Dear colleague,

Your 300 keV Al implant into nominally on-axis 4H-SiC, tilted by $6^\circ$, needs a twist that keeps the beam out of the vertical crystal planes. Here is the problem with its solution.

\paragraph{Problem.} Take the surface normal to be the $c$ axis. The tilt $\theta$ is the angle between beam and normal. The twist $\phi$ is the azimuth of the beam about the normal, counted from the trace of a $\{11\bar{2}0\}$ plane; plane azimuths $\phi_p$ are counted in the same sense. The model considers the vertical $\{11\bar{2}0\}$ and $\{1\bar{1}00\}$ planes, with assumed critical angles $\psi_1=1.0^\circ$ and $\psi_2=0.7^\circ$ at this energy. A plane counts as avoided when the angle $\alpha$ between beam and plane exceeds its critical angle. Find

(a) the safe twist window between adjacent planes,

(b) the twist that tolerates the largest twist error of either sign,

(c) the tilt above which a window exists.

\paragraph{Solution.} With $z$ along the normal, the beam direction and the unit normal of a vertical plane are
\begin{equation}
\hat b=(\sin\theta\cos\phi,\ \sin\theta\sin\phi,\ \cos\theta),\qquad
\hat n=(-\sin\phi_p,\ \cos\phi_p,\ 0).
\end{equation}
The angle to the plane is the complement of the angle to its normal line, so
\begin{equation}
\sin\alpha=|\hat b\cdot\hat n|=\sin\theta\,|\sin(\phi-\phi_p)| .
\end{equation}
Since the sine increases from $0$ to $\pi/2$, $\alpha>\psi_p$ is equivalent to
\begin{equation}
|\sin(\phi-\phi_p)|>\frac{\sin\psi_p}{\sin\theta}.
\end{equation}

(a) Each family has three planes, spaced by $\pi/3$ in azimuth, and the two families alternate at $\Delta=\pi/6=30^\circ$. For $0\le\phi\le\Delta$ the nearest member of each family, at $\phi_p=0$ and $\phi_p=\Delta$, sets the strictest condition. Hence
\begin{equation}
\delta_1<\phi<\Delta-\delta_2,\qquad
\delta_i=\arcsin\frac{\sin\psi_i}{\sin\theta}.
\end{equation}
The data give
\begin{align}
\delta_1&=\arcsin\frac{\sin 1.0^\circ}{\sin 6^\circ}=9.61^\circ,\\
\delta_2&=\arcsin\frac{\sin 0.7^\circ}{\sin 6^\circ}=6.71^\circ,
\end{align}
and therefore
\begin{equation}
9.61^\circ<\phi<23.29^\circ .
\end{equation}
Reflection $\phi\to-\phi$ and rotation by $\pi/3$ map each family onto itself, so they carry this window to the others.

(b) The midpoint is equally far from both edges:
\begin{equation}
\phi_0=\frac{\Delta+\delta_1-\delta_2}{2}=16.45^\circ,
\end{equation}
with a tolerance of $\pm 6.84^\circ$. There the beam makes angles of $1.70^\circ$ with the nearest $\{11\bar{2}0\}$ plane and $1.40^\circ$ with the nearest $\{1\bar{1}00\}$ plane, both above their critical angles.

(c) The window closes when $\delta_1+\delta_2=\Delta$. At that tilt $\theta_c$,
\begin{equation}
\sin\theta_c\sin\delta_1=\sin\psi_1,\qquad
\sin\theta_c\sin(\Delta-\delta_1)=\sin\psi_2 .
\end{equation}
Expanding the second relation gives
\begin{equation}
\sin\theta_c\cos\delta_1=\frac{\sin\psi_2+\sin\psi_1\cos\Delta}{\sin\Delta}.
\end{equation}
Squaring this, and adding the square of $\sin\theta_c\sin\delta_1=\sin\psi_1$, yields
\begin{equation}
\sin\theta_c=\frac{\sqrt{\sin^2\psi_1+\sin^2\psi_2+2\sin\psi_1\sin\psi_2\cos\Delta}}{\sin\Delta},
\end{equation}
so $\theta_c=3.29^\circ$. Both $\delta_i$ shrink as the tilt grows towards $\pi/2$, so a window exists for $\theta_c<\theta\le\pi/2$. Your tilt of $6^\circ$ satisfies this; set the twist to $16.45^\circ$.

The twist $\phi$ at the two window edges, $\delta_1$ and $\Delta-\delta_2$, is plotted against the tilt $\theta$, with the critical angles held at $\psi_1=1.0^\circ$ and $\psi_2=0.7^\circ$. The edges cross at $\theta_c$; to the right of the crossing, the safe twists lie between the curves, and the window widens as the tilt grows.

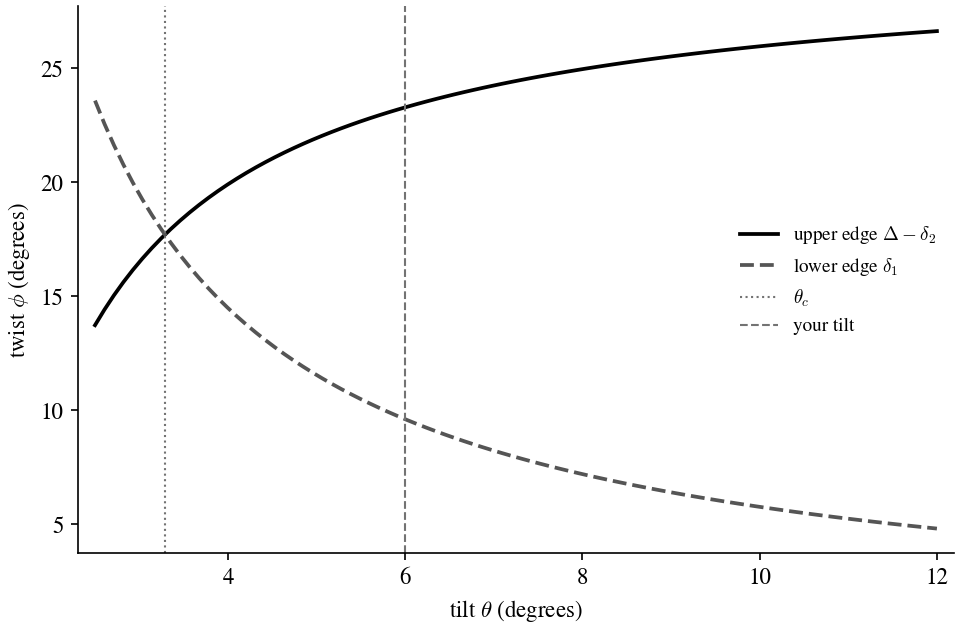

